Q: How do the modes of a half-filled microwave cavity scale?

I have a one-dimensional cavity between perfect mirrors, half vacuum and half oxide. Can each mode k_n be written explicitly, without a root search? How does it behave for weak and strong index contrast, and for high n?

A: Yes, as a periodic-orbit sum.

MODEL
The cavity length is L. The oxide is lossless, nonmagnetic and nondispersive, with index ν > 1. The transverse field E(x) vanishes at both mirrors; E and E′ are continuous at the interface. With k = 2πf/c,

E″ + ν(x)²k²E = 0.

This is also the Schrödinger equation of a scaling step: energy ℰ = ħ²k²/2m, potential (1 − ν²)ℰ in the filled half. Matching gives

sin(S₀k) = r sin(S₁k),
S₀ = (ν + 1)L/2, S₁ = (ν − 1)L/2, r = (ν − 1)/(ν + 1) = S₁/S₀.

DIMENSIONS
L is the sole length, so θ_n = S₀k_n depends on n and ν alone, and f_n ∝ 1/L at fixed ν. There is no crossover in L.

ONE ROOT PER CELL
Let F = sin θ − r sin(rθ). At θ = (n ± ½)π, |sin θ| = 1 > r, so F changes sign across the cell. At a root, cos²θ = 1 − r² sin²(rθ) > r² cos²(rθ), so F′ has the sign of cos θ, which is fixed inside the cell. Hence there is one root, θ_n, for each n ≥ 1.

EXPLICIT SPECTRUM
Let N(θ) count the positive roots below θ. It steps from n − 1 to n at θ_n, so integrating N_osc = N − θ/π + ½ over the cell gives nπ − θ_n.

Put X = exp[i(1 − r)θ], Y = exp[i(1 + r)θ] and

Δ = 1 − rX + rY − XY = −2i exp(iθ) F.

Following the phase of Δ just above the real axis gives N_osc = −(1/π) Im ln Δ. Also Δ = det(1 − U), where U is unitary with rows (rX, τX) and (τY, −rY), τ² = 1 − r². Thus −ln Δ = Σ_m Tr(Uᵐ)/m. The partial sums of its imaginary part are bounded, so it can be integrated term by term:

k_n = nπ/S₀ − (2/(πS₀)) Σ_{m≥1} Σ_{p+q=m} C_pq sin(nπℓ) sin(πℓ/2)/ℓ,
ℓ = p(1 − r) + q(1 + r).

Here p and q ≥ 0 count round trips in vacuum and oxide. For p, q ≥ 1,

C_pq = Σ_{t=1}^{min(p,q)} (1/t) binom(p−1, t−1) binom(q−1, t−1) r^(p−t) (−r)^(q−t) (1 − r²)^t,

with t the number of transmitted excursions into the oxide. Purely reflected orbits have C_p0 = r^p/p and C_0q = (−r)^q/q.

LIMITS
• ν → 1: set θ_n = nπ + δ. Then sin δ = (−1)ⁿ r sin(rnπ + rδ), so

θ_n = nπ + (−1)ⁿ r sin(πnr) + O(r³), uniformly in n.

At fixed n this becomes nπ[1 + (−1)ⁿr²] + O(r⁴). The shift grows linearly in n at first; the crossover to oscillation is at n ≈ 1/(2r).

• ν → ∞, fixed n: β = νkL/2 obeys tan β = −ν tan(β/ν). Let b_n be the root of tan b = −b in cell n. Expanding the right side gives

k_n = (2/(νL)) [b_n − b_n³/(3ν²(2 + b_n²)) + O(ν⁻⁴)].

The expansion needs kL/2 ≪ π/2, so the crossover is at n ≈ (ν + 1)/2.

• n → ∞, fixed ν: |θ_n − nπ| ≤ arcsin r. The relative correction to k_n = nπ/S₀ is (θ_n − nπ)/(nπ) = O(1/n).

For n = 1, equating the relative corrections r² and b₁²/(3ν²(2 + b₁²)) puts the contrast crossover at ν = 1.75.

The weak-contrast curve drops ever further below the root as ν grows, while the strong-contrast curve stays close to it over the whole range shown. Plotted is θ₁/π, the n = 1 frequency in units of c/(2S₀), against ν; it does not depend on L. The vertical line marks the crossover, where the two relative corrections are equal.

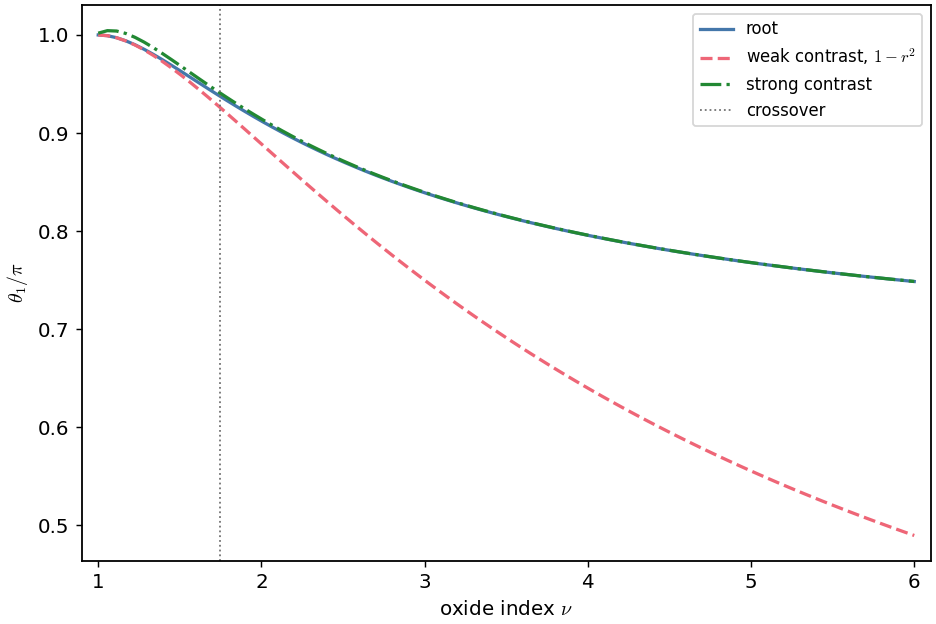

NUMBERS
Take L = 100 mm and an assumed relative permittivity ν² = 4. These are the model's frequencies in GHz:

n | nc/(2S₀) | root f_n
1 | 0.9993 | 0.9116
2 | 1.999 | 2.086
3 | 2.998 | 2.998

For n = 1, orbits up to m = 4 give 0.9178 GHz. The fixed-n weak-contrast form gives 0.8883 GHz and the strong-contrast form 0.9137 GHz. The latter is closer to the root, and this ν lies above the crossover.